# Appendix A. Distributed-channel roll-off of a leaky gate capacitance: a wrong derivation and its repair

The derivation in Section A.2 is **wrong**, and so is its result, Eq. (A4). It lets one contact feed the whole gate length, although source and drain both supply the channel. The model of Section A.1 is common to the wrong and the mended derivation.

## A.1 Model and conventions

A gate of length $L$ and width $W$ covers a channel of sheet resistance $R$. The source at $x=0$ and the drain at $x=L$ are contacts without resistance, both at signal ground. The gate is an equipotential and carries a small signal $V e^{j\omega t}$.

Each element of the channel couples to the gate above it, and to no other electrode, through an admittance per area

$$y=g+j\omega c ,$$

where $g\ge 0$ is the differential leakage conductance and $c>0$ the gate-to-channel capacitance. The parameters $R$, $g$ and $c$ are independent of position and frequency. The measured admittance $Y$ is the gate current divided by $V$, read as a parallel circuit, $Y=G+j\omega C$. For $R=0$ it takes the ideal value $Y_0=WLy$, with capacitance $C_0=WLc$.

Let $v(x)$ be the signal part of the channel's quasi-Fermi potential, $u=V-v$ the local gate-to-channel voltage, and $i(x)$ the channel current per width along $+x$. Ohm's law gives $i=-v'/R=u'/R$, and current conservation gives $i'=yu$. Hence

$$u''=\gamma^2u,\qquad \gamma=\sqrt{Ry},\qquad \operatorname{Re}\gamma>0. \tag{A1}$$

Summing the current through the insulator gives

$$Y=\frac{Wy}{V}\int_0^L u\,dx. \tag{A2}$$

## A.2 The wrong attempt

**Step 1.** The channel is grounded at the source, so $u(0)=V$.

**Step 2 (wrong).** The current supplied by the contact is used up along the gate length $L$, so none remains at the far end: $i(L)=0$, or $u'(L)=0$.

**Step 3.** The solution of Eq. (A1) under these conditions, with the subscript w marking it as wrong, is

$$u_{\mathrm w}(x)=V\,\frac{\cosh\gamma(L-x)}{\cosh\gamma L}. \tag{A3}$$

**Step 4.** Equation (A2) then gives

$$Y_{\mathrm w}=Y_0\,\frac{\tanh\gamma L}{\gamma L}\qquad\text{(wrong)}. \tag{A4}$$

This expression has the right dimensions and tends to $Y_0$ as $R\to0$, so neither check exposes it.

## A.3 The symptom

Take a long channel, $L\operatorname{Re}\gamma\gg1$. The voltage $u$ then decays as $Ve^{-\gamma s}$ with distance $s$ from a contact, and the two contacts act independently. Each carries a current of amplitude $WV\gamma/R=WV\sqrt{y/R}$, so the admittance must approach $2\sqrt{y/R}\,W$. Equation (A4) gives instead

$$Y_{\mathrm w}\to W\sqrt{y/R}.$$

The current of one whole contact is missing.

The potential shows which contact it is. Equation (A3) puts the drain end of the channel at

$$v_{\mathrm w}(L)=V\left(1-\frac{1}{\cosh\gamma L}\right), \tag{A5}$$

which approaches the full gate signal in a long channel, although the drain is grounded. The profile also changes under $x\to L-x$, whereas the device and its connections do not.

## A.4 The faulty line

The fault is the second step. A grounded drain fixes the potential at $x=L$ and carries whatever current the channel delivers. The condition $i(L)=0$ describes a disconnected drain, and Steps 3 and 4 solve that other problem correctly.

With both ends grounded, $u$ is symmetric about the middle of the gate, so $i=u'/R$ is antisymmetric and vanishes at $x=L/2$. Each contact therefore feeds a length $L/2$.

## A.5 The mended derivation

Replace Step 2 by $u(L)=V$. Equation (A1) then has the solution

$$u(x)=V\,\frac{\cosh\gamma(x-L/2)}{\cosh k},\qquad k=\frac{\gamma L}{2}=\frac L2\sqrt{Ry}. \tag{A6}$$

Its integral over the gate length is $(2/\gamma)V\tanh k$, and Eq. (A2) becomes

$$\boxed{\,Y=Y_0\,\frac{\tanh k}{k}\,}=2\sqrt{\frac yR}\,W\tanh k. \tag{A7}$$

The long-channel limit is now $2\sqrt{y/R}\,W$, as required. Source and drain each carry $(WV\gamma/R)\tanh k$, and these two currents add up to the gate current $YV$.

For small $|k|$, the expansion $k\coth k=1+k^2/3+\dots$ gives

$$\frac1Y-\frac1{Y_0}\to\frac{RL}{12W}\qquad(k\to0). \tag{A8}$$

In this limit the channel acts as a series resistance equal to one twelfth of its end-to-end resistance $RL/W$.

Leakage lowers the capacitance even as $\omega\to0$. For $g>0$, expand $Y$ about $y=g$:

$$Y=Y(g)+j\omega c\left.\frac{dY}{dy}\right|_{y=g}+O(\omega^2).$$

Since $k\propto\sqrt y$, we have $y\,dk/dy=k/2$. With $k_0=(L/2)\sqrt{Rg}$, the limits for $\omega\to0$ are

$$G(0)=WLg\,\frac{\tanh k_0}{k_0},\qquad \frac{C(0)}{C_0}=\frac12\left(\frac{\tanh k_0}{k_0}+\frac1{\cosh^2k_0}\right). \tag{A9}$$

Both terms in the bracket are below 1 for $k_0>0$, so $C(0)<C_0$. The leakage signal current drops a voltage along the channel, and less than $V$ is left across the insulator. For small $k_0$, the fractional loss of capacitance is $2k_0^2/3=RgL^2/6$ to leading order.

## A.6 Size of the error

The slip replaces $k$ by $2k$. The identity $\tanh2k=2\tanh k/(1+\tanh^2k)$ gives

$$\frac{Y_{\mathrm w}}{Y}=\frac1{1+\tanh^2k}, \tag{A10}$$

which tends to 1 for $k\to0$ and to $1/2$ for large $\operatorname{Re}k$. At small $k$ the leading corrections are overstated fourfold: the series resistance becomes $RL/(3W)$ and the leakage-induced loss $2RgL^2/3$.

Consider a model Si transistor in weak inversion, with $L$ = 100 µm and $W$ = 100 µm, measured at 1 MHz and $T$ = 300 K. Its channel is a thin film with no body coupling. The dc gate-to-channel voltage is zero, so no steady current disturbs the uniformity of the channel. The following parameters are assumed, and the results below are the model's:

- electron sheet density $n_s$ = 10¹⁰ cm⁻²;
- mobility $\mu$ = 300 cm²/(V s);
- insulator capacitance $c_{\mathrm{ox}}$ = 2 µF/cm²;
- leakage conductance $g$ = 0.01 S/cm².

With Boltzmann statistics, $n_s\propto\exp[q(\psi-v)/k_BT]$, where $\psi$ is the signal part of the electrostatic potential of the film and $q$ the elementary charge. The inversion capacitance is therefore $c_i=q^2n_s/k_BT$ = 62.0 nF/cm², smaller than $c_{\mathrm{ox}}$. The two lie in series, so $c=c_{\mathrm{ox}}c_i/(c_{\mathrm{ox}}+c_i)$ = 60.1 nF/cm². The sheet resistance is $R=1/(q\mu n_s)$ = 2.08 × 10⁶ Ω per square.

These values give $k$ = 3.18 + 3.09$j$ and $k_0$ = 0.721. The decay length $1/\operatorname{Re}\gamma$ is 15.7 µm, shorter than half the gate. Equation (A5) would put 99.7 % of the gate signal amplitude on the grounded drain.

| Quantity | Ideal, $R=0$ | Mended | Wrong | Error relative to mended |
|---|---|---|---|---|
| $C$ at 1 MHz (pF) | 6.01 | 0.943 | 0.473 | -49.8 % |
| $G$ at 1 MHz (µS) | 1 | 6.09 | 3.05 | -49.8 % |
| $C$ for $\omega\to0$ (pF) | 6.01 | 4.43 | 2.47 | -44.4 % |
| $G$ for $\omega\to0$ (µS) | 1 | 0.856 | 0.620 | -27.6 % |

At 1 MHz the wrong formula gives about half the correct capacitance and half the correct conductance, as expected when one of two independent contacts is omitted. For $\omega\to0$, leakage alone removes 26.3 % of $C_0$, where the wrong formula claims 59.0 %.

The plot below shows the mended and the wrong capacitance of the model transistor against frequency, with $R$, $c$ and $g$ held at the values above. At low frequency, leakage keeps them on plateaus of 4.43 pF and 2.47 pF, respectively, both below $C_0$ = 6.01 pF. At high frequency both fall as $\omega^{-1/2}$, and the wrong curve, which lacks the current of one contact, runs at half the height of the mended one.

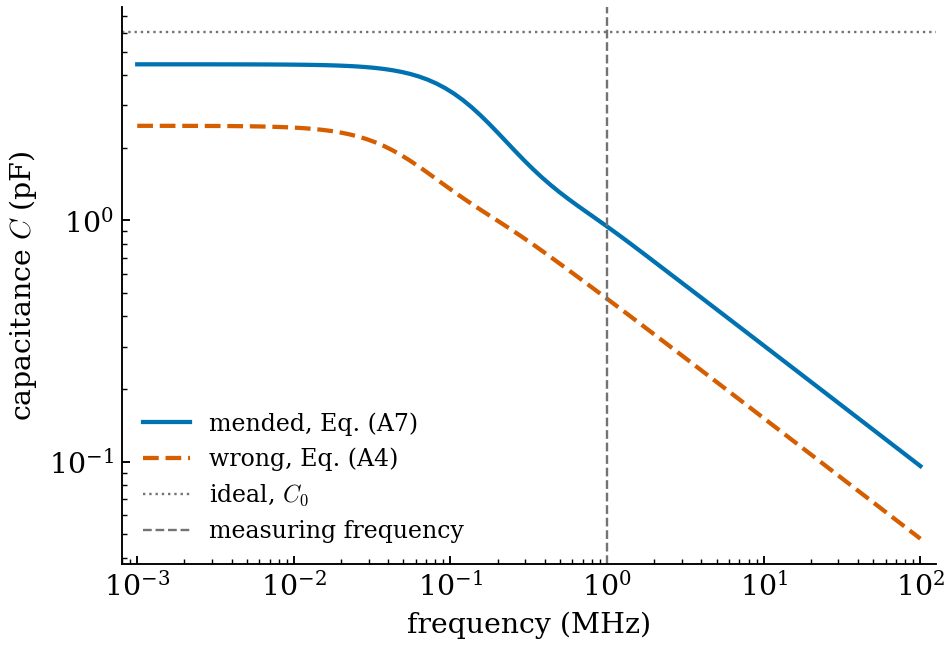

The error also passes into parameter extraction. Equation (A4) evaluated with $R/4$ equals Eq. (A7) evaluated with $R$ at every frequency, so the quality of a fit to a frequency sweep cannot reveal the slip. Such a fit returns the correct $c$ and $g$ but a quarter of the sheet resistance. At known $n_s$, the model transistor would be assigned a mobility of 1200 cm²/(V s), four times the assumed 300 cm²/(V s).